# Excess resistance of dilute disc voids in a thin joint

**The statement under comment.** A flat bond of zero thermal resistance joins two thick solids of conductivities $k_1$ and $k_2$. It contains $n$ insulating disc voids of radius $a$ per unit area. To first order in the dimensionless density $na^2$, at fixed $a$, the voids add the areal resistance

$$R_v=\frac{8na^3}{3k_s},\qquad k_s=\frac{2k_1k_2}{k_1+k_2}. \tag{1}$$

**Premises and signs.** Heat flow is steady and without sources. Each solid is homogeneous and isotropic. The bond is the plane $z=0$, with solid 1 at $z<0$ and solid 2 at $z>0$, and the mean heat flux $q>0$ points along $+z$. Temperature and normal flux are continuous across bonded area. A void is a disc of zero thickness whose two faces pass no heat. The pattern of void centres has a nonzero smallest spacing and is scaled as a whole, so that all distances between centres vary as $n^{-1/2}$. Both solids are thick compared with these distances.

## Comment 1, on "added resistance"

*Which temperature difference defines it, when the temperature varies along the bond?*

Take a column of cross-section $A$ with adiabatic side walls, containing $nA$ voids. Let $\bar T_i(z)$ be the temperature in solid $i$ averaged over the cross-section. No heat leaves through the sides, so each cross-section carries the same total heat flow $qA$. Fourier's law, averaged over the cross-section, gives

$$-k_i\,\frac{d\bar T_i}{dz}=q .$$

The mean temperature is therefore linear in each solid, with the same slope as in a joint without voids. The voids can change the total drop through a step of the mean at $z=0$ and in no other way. Local temperature is continuous over bonded area, so this step comes from the void faces. With the local jump $[T]=T_1(0^-)-T_2(0^+)$,

$$R_v=\frac{1}{qA}\sum_{\text{voids}}\int_{\text{disc}}[T]\,dA . \tag{2}$$

Diluteness has not been used so far. It enters when $[T]$ is replaced by the jump across an isolated void.

## Comment 2, on two conductivities and one disc problem

*Why does one function serve both solids?*

For a single void write

$$T_i=T_0-\frac{qz}{k_i}+\theta_i ,$$

where $\theta_i$ is harmonic and vanishes far away. Zero total flux on the disc requires $\partial\theta_i/\partial z=q/k_i$ there.

Let $w(r,z)$ be the harmonic function in $z>0$ that vanishes at infinity and obeys

$$w=0\ \ (z=0,\ r>a),\qquad \frac{\partial w}{\partial z}=-1\ \ (z=0,\ r<a). \tag{3}$$

Now set

$$\theta_1=+\frac{q}{k_1}\,w(r,|z|),\qquad \theta_2=-\frac{q}{k_2}\,w(r,z).$$

Three checks follow.

- On the disc, both $\partial\theta_1/\partial z$ and $\partial\theta_2/\partial z$ equal $q/k_i$, as required. In solid 1 the derivative of $|z|$ supplies the sign.
- On bonded area, $\theta_1=\theta_2=0$, so temperature is continuous.
- On bonded area, the extra flux $-k_i\,\partial\theta_i/\partial z$ equals $q\,\partial w/\partial z$ on both sides, so flux is continuous.

The jump across the void is

$$[T]=q\left(\frac1{k_1}+\frac1{k_2}\right)w(r,0)=\frac{2q}{k_s}\,w(r,0). \tag{4}$$

The harmonic mean $k_s$ thus results from adding the temperature disturbances of the two faces.

## Comment 3, on solving the disc problem

*Where does the square-root profile come from?*

Use oblate spheroidal coordinates with $\xi\ge0$ and $0\le\eta\le1$:

$$z=a\xi\eta,\qquad r=a\sqrt{(1+\xi^2)(1-\eta^2)} .$$

The disc is $\xi=0$, and the plane outside it is $\eta=0$. For an axisymmetric function, Laplace's equation reads

$$\frac{\partial}{\partial\xi}\left[(1+\xi^2)\frac{\partial w}{\partial\xi}\right]+\frac{\partial}{\partial\eta}\left[(1-\eta^2)\frac{\partial w}{\partial\eta}\right]=0 .$$

Near $\xi=0$ at fixed $r$, $\eta$ is constant to first order in $\xi$, so $dz=a\eta\,d\xi$. The disc condition in (3) becomes $\partial w/\partial\xi=-a\eta$. It is proportional to $\eta$, and $w$ must vanish at $\eta=0$, which suggests $w=\eta f(\xi)$. Substitution gives

$$\left[(1+\xi^2)f'\right]'-2f=0 .$$

One solution is $f=\xi$, which grows. Reduction of order supplies the decaying one:

$$\xi\int_\xi^\infty\frac{ds}{s^2(1+s^2)}=1-\xi\,\mathrm{arccot}\,\xi .$$

Set $f=C(1-\xi\,\mathrm{arccot}\,\xi)$. Since $\mathrm{arccot}\,0=\pi/2$, the slope at the disc is $f'(0)=-\pi C/2$. The disc condition $f'(0)=-a$ fixes $C=2a/\pi$, and

$$w=\frac{2a}{\pi}\,\eta\,(1-\xi\,\mathrm{arccot}\,\xi). \tag{5}$$

On the disc $\eta=\sqrt{1-r^2/a^2}$, hence

$$w(r,0)=\frac{2}{\pi}\sqrt{a^2-r^2}\qquad(r<a). \tag{6}$$

*Is it the solution?* At a distance $\delta$ from the rim the gradient of (5) grows as $\delta^{-1/2}$. Its square grows as $\delta^{-1}$, which is integrable over the area element $\delta\,d\delta\,d\varphi$ around the rim, so $\int|\nabla w|^2dV$ is finite. Let $D$ be the difference of two solutions that decay at infinity and have this finite integral. On the plane either $D=0$ or $\partial D/\partial z=0$. The divergence theorem then gives $\int|\nabla D|^2dV=0$. So $D$ is constant, and its decay makes it zero.

## Comment 4, on the factor 8/3

*Collect the factors one at a time.*

The integral of (6) over the disc is

$$\int_0^a\frac2\pi\sqrt{a^2-r^2}\;2\pi r\,dr=4\cdot\frac{a^3}{3}=\frac{4a^3}{3}.$$

By (4), one void contributes

$$\int_{\text{disc}}[T]\,dA=\frac{2q}{k_s}\cdot\frac{4a^3}{3}=\frac{8qa^3}{3k_s}.$$

Insert this for each of the $nA$ voids in (2). The area $A$ and the flux $q$ cancel, and (1) follows.

*A second route to the same constant.* Far from a void, $1-\xi\,\mathrm{arccot}\,\xi\to1/(3\xi^2)$, so with $\rho=\sqrt{r^2+z^2}$

$$w\to\frac{2a^3z}{3\pi\rho^3}.$$

High above a layer of $n$ voids per unit area, the sum of these tails becomes an integral:

$$n\int_0^\infty\frac{2a^3z}{3\pi(r^2+z^2)^{3/2}}\,2\pi r\,dr=\frac{4na^3}{3}.$$

The height $z$ has dropped out. Each solid is shifted by a uniform temperature of magnitude $4nqa^3/(3k_i)$, and the two shifts add up to $qR_v$.

## Comment 5, on "to first order"

*What is small, and what does a neighbour do?*

The product $na^3$ is a length, so it cannot serve as the small parameter. The dimensionless quantity is $na^2$, or equally the void area fraction $\phi=\pi na^2$.

Near $\eta=0$ at fixed $r$, $dz=a\xi\,d\eta$. From (5), the extra flux through the bonded plane around one void is therefore

$$q\,\frac{\partial w}{\partial z}=\frac{2q}{\pi}\left[\frac{a}{\sqrt{r^2-a^2}}-\arcsin\frac ar\right]\qquad(r>a).$$

Its integral over the bonded plane is $\pi a^2q$, the heat that the disc has turned away. Superposing the disturbances of many voids therefore leaves the mean flux at $q$.

For $r\gg a$ the bracket tends to $a^3/(3r^3)$. A void at distance $r$ from another one thus raises the flux directed at it by the fraction $2a^3/(3\pi r^3)$. For a square array of spacing $\ell=n^{-1/2}$, the sum over all neighbours is

$$\varepsilon=\frac{2S}{3\pi}\,(na^2)^{3/2},\qquad S=\sum_{(i,j)\ne(0,0)}\frac{1}{(i^2+j^2)^{3/2}} . \tag{7}$$

The lattice sum factorises as $S=4\,\zeta(3/2)\,\beta(3/2)$, with Dirichlet's function

$$\beta(3/2)=\frac{1}{\Gamma(3/2)}\int_0^\infty\frac{\sqrt x}{2\cosh x}\,dx ,$$

and has the value 9.034. The jump across a void is proportional to the flux directed at it, so the leading correction multiplies (1) by $1+\varepsilon$. The variation of the neighbours' flux across a disc, and the response of the neighbours to their own neighbours, carry further powers of $a/\ell$. Another pattern of centres changes the number $S$ and leaves the power $(na^2)^{3/2}$. Relative to (1) the correction vanishes as $na^2\to0$, which justifies the isolated-void jump at first order.

## Comment 6, on void fraction

*Does the void fraction fix the added resistance?*

Put $n=\phi/(\pi a^2)$ into (1):

$$R_v=\frac{8\,\phi\,a}{3\pi k_s}. \tag{8}$$

At fixed $\phi$ the added resistance is proportional to the radius. Dividing the same void area among discs of half the radius halves $R_v$. The bond itself has no resistance to lose area from, so the whole of $R_v$ is the cost of leading heat sideways through the two solids.

## Comment 7, a joint between silicon and copper

*Put in numbers.*

Consider a model of a thin solder joint with voids of diameter 50 µm, hence $a=$ 25 µm, covering 5% of the area in a square array. The solder is idealised as the resistance-free bond of the premises. Heat enters from the silicon, solid 1, with $k_1=$ 130 W/(m K) (compiled value, Ioffe Institute, temperature not stated). The copper side, solid 2, is given the assumed conductivity $k_2=$ 400 W/(m K). The results are therefore those of the model.

The steps are:

- combined conductivity: $k_s=$ 196 W/(m K);
- void density: $n=\phi/(\pi a^2)=$ 25.5 mm⁻², with spacing $\ell=$ 198 µm, against which both solids are taken as thick;
- added resistance from (1): $R_v=$ 0.00541 K mm²/W;
- neighbour correction from (7): $\varepsilon=$ 0.38%.

At a mean flux of 100 W/cm² the voids add 0.00541 K to the mean temperature drop across the joint. The two solids share this drop in the ratio $1/k_1:1/k_2$, so 75.5% of it lies on the silicon side.

The local disturbance is larger than this mean. By (6), the silicon face at the centre of an isolated void is hotter than the bonded plane by

$$\theta_1(0,0)=\frac{2qa}{\pi k_1},$$

which is 0.122 K here. Averaging over the whole joint, most of which is bonded, reduces the local jumps to the small added drop $qR_v$.

The temperature disturbance $\theta_i$ at $z=0$ is plotted for both solids along a line through the centre of an isolated void, with $a=$ 25 µm, $q=$ 100 W/cm², $k_1=$ 130 W/(m K) and $k_2=$ 400 W/(m K). The silicon face is warmed more than the copper face is cooled, and the gap between the curves is the local jump $[T]$. It is widest at the centre, closes steeply at the rim and is zero over the bonded area.

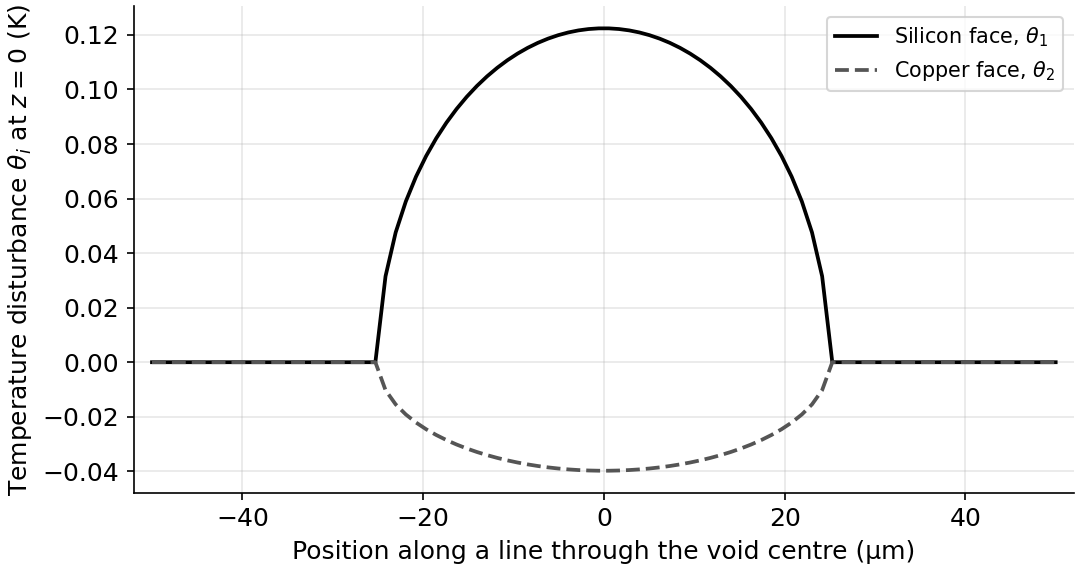

